\section*{Silane depletion, radicals and film hydrogen in a well-mixed PECVD chamber}

I treat the chamber as one stirred volume and count molecules. Pure silane needs care at two points: deposition turns one gas molecule into nearly two, which changes the exhaust flow at fixed pressure, and one of the radicals consumes further silane. I carry both effects through the balances.

\subsection*{Premises and notation}

\begin{enumerate}
\item The gas in the volume $V$ is ideal and perfectly mixed, at uniform temperature $T$. The pressure $P$ is held fixed by the pump. The exhaust has the composition of the chamber gas, and all balances are taken in the steady state.
\item The feed is pure $\mathrm{SiH_4}$, $\Phi$ molecules per unit time. The silane density in the chamber is $n$, the total density is $n_t$, and $x=n/n_t$.
\item Electrons of uniform density $n_e$ dissociate silane at the rate $k n_e n$ per volume, with constant $k$. A fraction $b$ of these events yields $\mathrm{SiH_2}$, the rest $\mathrm{SiH_3}$. The hydrogen split off ends as $\mathrm{H_2}$ and does not attack silane.
\item $\mathrm{SiH_2}$ can react in the gas, $\mathrm{SiH_2+SiH_4\to Si_2H_6}$, with rate coefficient $k_r$. $\mathrm{SiH_3}$ has no net reaction with silane. I leave out reactions between radicals, dissociation of disilane, and transport of silicon by ions.
\item Either radical is lost to the walls with frequency $\nu_w$, and each such loss leaves one silicon atom in the film. The film covers the area $A$ uniformly, has the composition $\mathrm{SiH}_y$ with $0\le y<2$, and holds $N$ silicon atoms per volume. It is not etched.
\item Radicals and hydrogen atoms are left out when I count the molecules in the chamber and in the exhaust. For the silicon radicals I bound the pumped share below.
\end{enumerate}

\subsection*{Residence time}

The flow controller reports a volume flow $Q_0$ referred to the standard state $(P_0,T_0)$. The ideal gas law gives
\begin{equation}
\Phi=\frac{P_0Q_0}{k_BT_0},\qquad n_t=\frac{P}{k_BT}.
\end{equation}
I define the residence time by the feed, as the number of molecules in the chamber divided by the number fed per unit time:
\begin{equation}
\tau=\frac{n_tV}{\Phi}=\frac{PV}{P_0Q_0}\,\frac{T_0}{T}.
\label{tau}
\end{equation}
Let the exhaust carry $u\Phi$ molecules per unit time. A given gas molecule is then pumped out with frequency
\begin{equation}
\frac{u\Phi}{n_tV}=\frac{u}{\tau}.
\end{equation}
This equals $1/\tau$ if $u=1$. I have to find $u$ from the chemistry.

\subsection*{Density of the reactive radical}

Let $n_r$ be the density of $\mathrm{SiH_2}$. It is produced at the rate $S=bkn_en$ per volume, and each radical disappears with the total frequency
\begin{equation}
L=\nu_w+k_rn+\frac{u}{\tau}.
\end{equation}
A radical born a time $t$ ago is still present with probability $e^{-Lt}$. Summing over all birth times,
\begin{equation}
n_r=\int_0^\infty S\,e^{-Lt}\,dt=\frac{S}{L}=\frac{b\,k\,n_e\,n}{\nu_w+k_rn+u/\tau}.
\label{nr}
\end{equation}
The silane density here is the one in the depleted chamber, $n=xn_t$, in the numerator and in the denominator alike. The same argument for $\mathrm{SiH_3}$, whose density I call $n_s$, has no gas reaction in it:
\begin{equation}
n_s=\frac{(1-b)\,k\,n_e\,n}{\nu_w+u/\tau}.
\label{ns}
\end{equation}

In both cases the share of radicals that leaves through the pump is $u/\tau$ divided by the total loss frequency, and so is smaller than $u/(\nu_w\tau)$. I now take $\nu_w\tau\gg u$ and drop this share from the silicon budget, though I keep the term in \eqref{nr} and \eqref{ns}.

Let $q$ be the number of disilane molecules formed per dissociation event. It is the ratio of $k_rnn_r$ to $kn_en$. With the pumping term dropped,
\begin{equation}
q=\frac{b\,k_rn}{\nu_w+k_rn}=\frac{b\,gx}{1+gx},\qquad g=\frac{k_rn_t}{\nu_w}.
\label{q}
\end{equation}
Since $b\le1$, I have $0\le q<1$.

\subsection*{Atom count for one dissociation event}

On average, one event removes the dissociated silane and a further $q$ silane molecules that are built into disilane. The silane consumed is therefore $1+q$. The $q$ disilane molecules hold $2q$ silicon atoms, and the silicon left for the film is
\begin{equation}
(1+q)-2q=1-q.
\end{equation}
Let $a$ be the number of $\mathrm{H_2}$ molecules released. The hydrogen balance reads
\begin{equation}
4(1+q)=6q+y(1-q)+2a,
\end{equation}
and hence
\begin{equation}
a=2-q-\frac{y}{2}(1-q).
\label{a}
\end{equation}
The number of gas molecules changes by the products minus the silane consumed:
\begin{equation}
a+q-(1+q)=(1-q)\left(1-\frac y2\right).
\label{gain}
\end{equation}
For $y<2$ this is positive, so each event adds gas to the chamber. To hold the pressure, the pump has to remove more molecules than the feed supplies.

\subsection*{Depletion}

The number of dissociation events per unit time in the whole chamber is
\begin{equation}
kn_e\,xn_t\,V=\Phi Dx,\qquad D=kn_e\tau,
\end{equation}
where I used \eqref{tau}. The depletion $f$ is the fraction of the fed silane that is consumed. With $1+q$ molecules consumed per event,
\begin{equation}
f=(1+q)Dx=Kx,\qquad K=(1+q)\,kn_e\tau.
\label{fK}
\end{equation}
The fraction of the consumed silicon that ends in the film is
\begin{equation}
\eta=\frac{1-q}{1+q}.
\label{eta}
\end{equation}
From \eqref{gain} the exhaust flow relative to the feed is
\begin{equation}
u=1+(1-q)\left(1-\frac y2\right)Dx=1+\delta f,\qquad
\delta=\eta\left(1-\frac y2\right).
\label{u}
\end{equation}

The silane that is not consumed leaves through the exhaust. It amounts to $(1-f)\Phi$ per unit time. It is also the fraction $x$ of the exhaust flow $u\Phi$. Equating the two,
\begin{equation}
x=\frac{1-f}{1+\delta f}.
\label{x}
\end{equation}
I insert this in $f=Kx$ and multiply by the denominator:
\begin{equation}
\delta f^2+(1+K)f-K=0.
\label{quad}
\end{equation}
For $\delta>0$ the product of the two roots is $-K/\delta<0$, so one root is positive. Written so that $\delta\to0$ causes no trouble, it is
\begin{equation}
f=\frac{2K}{1+K+\sqrt{(1+K)^2+4\delta K}}.
\label{f}
\end{equation}

For $\delta\to0$, that is for an exhaust flow equal to the feed flow, this becomes
\begin{equation}
f\to\frac{K}{1+K}.
\label{simple}
\end{equation}
If in addition no silane is lost to radicals, $q=0$ and $K=kn_e\tau$, and I recover the stirred-tank form $kn_e\tau/(1+kn_e\tau)$. For $\delta>0$ the square root in \eqref{f} exceeds $1+K$, so $f$ is smaller than $K/(1+K)$. The added hydrogen dilutes the silane and shortens the stay of each molecule. Expanding \eqref{f} for small $K$ at fixed $\delta$ gives
\begin{equation}
f=K-(1+\delta)K^2+\dots,
\label{small}
\end{equation}
so the gas production first appears in the second order.

\subsection*{Closing the system}

Equation \eqref{f} gives $f$ for a known $q$, but $q$ depends on $x$ through \eqref{q}. I therefore write the silane balance with $x$ as the unknown. Using \eqref{fK} and \eqref{u} in $xu=1-f$, I get
\begin{equation}
E(x)=\left(1-\frac y2\right)(1-q)Dx^2+\bigl[1+(1+q)D\bigr]x-1=0,
\label{E}
\end{equation}
with $q=q(x)$ from \eqref{q}.

I check that this fixes the state. At fixed $q$, $E$ increases with $x$. At fixed $x$,
\begin{equation}
\frac{\partial E}{\partial q}=Dx\left[1-\left(1-\frac y2\right)x\right],
\label{dE}
\end{equation}
which is positive for $0<x<1$. Since $q(x)$ does not decrease with $x$, $E$ increases along the whole interval. It starts at $E(0)=-1$ and ends at a positive $E(1)$. There is thus one root between 0 and 1. It gives $q$, then $f$ from \eqref{fK}, $u$ from \eqref{u}, and the radical densities from \eqref{nr} and \eqref{ns}.

\subsection*{Growth rate and hydrogen budget}

The film receives $\eta f\Phi$ silicon atoms per unit time. A film growing at the rate $G$ takes up $GAN$ of them, so
\begin{equation}
G=\frac{\eta f\Phi}{AN}.
\label{G}
\end{equation}
The density $N$ counts silicon atoms, not silicon plus hydrogen.

The hydrogen released can be assigned to two overall reactions:
\begin{equation}
\mathrm{SiH_4\to SiH}_y\text{(film)}+\frac{4-y}{2}\,\mathrm{H_2},\qquad
2\,\mathrm{SiH_4\to Si_2H_6+H_2}.
\end{equation}
The first gives $(4-y)/2$ molecules of $\mathrm{H_2}$ per deposited silicon atom. The second adds one per disilane molecule. Dividing \eqref{a} by the $1-q$ silicon atoms deposited per event confirms this split:
\begin{equation}
\frac{a}{1-q}=\frac{4-y}{2}+\frac{q}{1-q}.
\label{split}
\end{equation}

I define the hydrogen content $c_H$ as the atomic fraction of hydrogen in the film. One silicon atom comes with $y$ hydrogen atoms, so
\begin{equation}
c_H=\frac{y}{1+y},\qquad y=\frac{c_H}{1-c_H}.
\label{cH}
\end{equation}
Inserting the second form in the deposition reaction gives
\begin{equation}
\frac{4-y}{2}=\frac{4-5c_H}{2(1-c_H)}.
\label{H2c}
\end{equation}
The consumed silane brings $4f\Phi$ hydrogen atoms per unit time, and the film keeps $y\eta f\Phi$. The retained fraction is therefore $\eta y/4$.

\subsection*{Illustration: a-Si:H from pure silane}

I take a model chamber with $P=$ 0.3 Torr, $n_e=$ 10⁹ cm$^{-3}$, gas temperature 500 K, volume 1000 cm$^3$ and coated area 800 cm$^2$. The feed is 20 sccm, where 1 sccm means 1 cm$^3$ per minute at 273.15 K and 1 atm.

The remaining parameters are assumed: $k=$ 5 × 10⁻¹⁰ cm$^3$/s, $k_r=$ 10⁻¹¹ cm$^3$/s, $b=$ 0.2, $\nu_w=$ 1000 s$^{-1}$, $c_H=$ 0.1 and $N=$ 5 × 10²² cm$^{-3}$. The results belong to this model chamber.

First come the quantities that need no solving. The total density is 5.79 × 10¹⁵ cm$^{-3}$ and the residence time from \eqref{tau} is 0.647 s. This gives $D=$ 0.323. The hydrogen content corresponds to $y=$ 0.111, and $g=$ 57.9.

The root of \eqref{E} is $x=$ 0.647. From it I get $q=$ 0.195, $\eta=$ 0.674, $K=$ 0.386 and $\delta=$ 0.636. The depletion is
\begin{equation}
f=0.250.
\end{equation}
With the same $K$ but an exhaust flow set equal to the feed, \eqref{simple} would give 0.279, which is larger, as derived above.

The electron density $n_e$ is varied in the plot of the depletion $f$ and of $K/(1+K)$ with the same $K$, while the feed stays at 20 sccm, the pressure at 0.3 Torr and all other inputs at the values above. The two curves nearly coincide at weak depletion, separate at intermediate $n_e$, and approach each other again as the silane is almost used up.

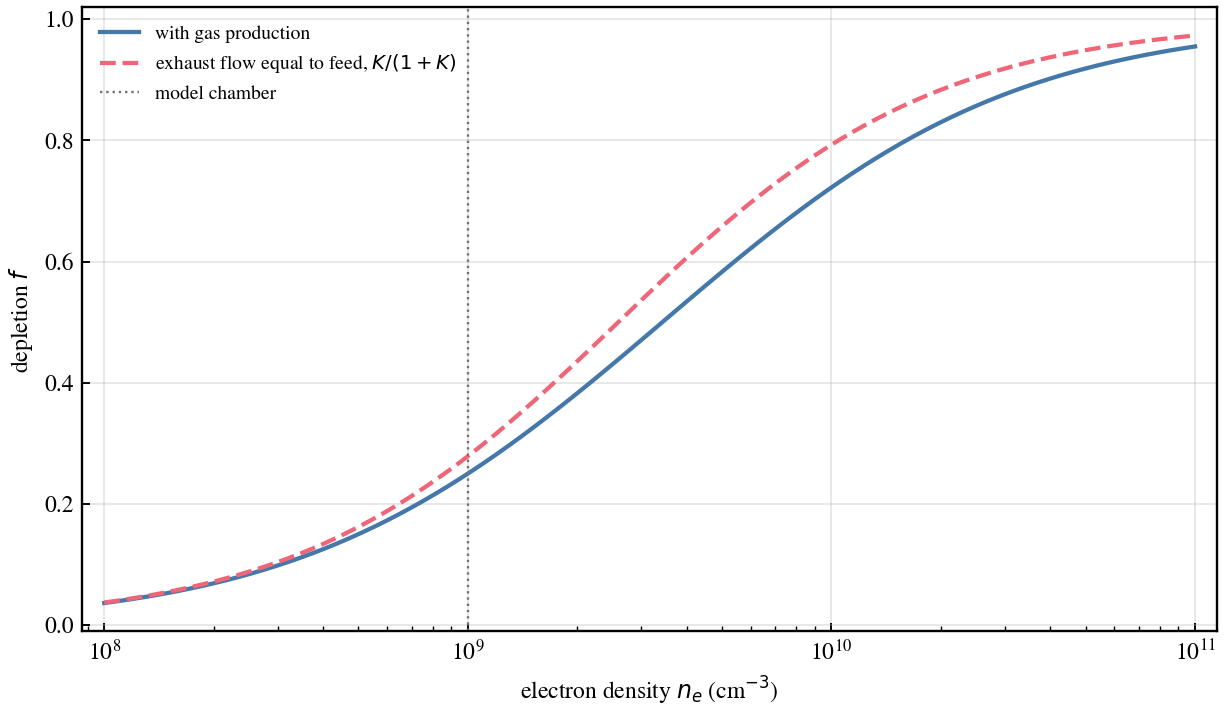

The flows follow from the atom count. I list them in sccm, with the silicon going into the film expressed as the equivalent flow of atoms.

\begin{center}
\begin{tabular}{lr}
Stream & sccm \\
\hline
$\mathrm{SiH_4}$ fed & 20 \\
$\mathrm{SiH_4}$ in the exhaust & 15.0 \\
$\mathrm{H_2}$ in the exhaust & 7.37 \\
$\mathrm{Si_2H_6}$ in the exhaust & 0.815 \\
Total exhaust & 23.2 \\
Si into the film & 3.37
\end{tabular}
\end{center}

The silane density in the chamber is $n=$ 3.75 × 10¹⁵ cm$^{-3}$. Equations \eqref{nr} and \eqref{ns} then give $n_r=$ 9.74 × 10⁹ cm$^{-3}$ for $\mathrm{SiH_2}$ and $n_s=$ 1.50 × 10¹² cm$^{-3}$ for $\mathrm{SiH_3}$. Together they make up a fraction 2.6 × 10⁻⁴ of the gas, less than one part in a thousand. The bound on the pumped share of the radicals is $u/(\nu_w\tau)=$ 0.0018, below one per cent. Both agree with leaving the silicon radicals out of the molecule count.

The growth rate from \eqref{G} is
\begin{equation}
G=0.377\ \mathrm{nm/s}.
\end{equation}
As a cross-check I compute it from the wall loss of the two radicals, $\nu_wV(n_r+n_s)/(AN)$, and find 0.377 nm/s. The two agree within one per cent. The second value keeps the pumping of radicals that the first one drops.

For each deposited silicon atom, film formation releases 1.94 molecules of $\mathrm{H_2}$. Including the hydrogen that accompanies disilane, the number is 2.19. Of the hydrogen in the consumed silane, a fraction 0.0187 stays in the film.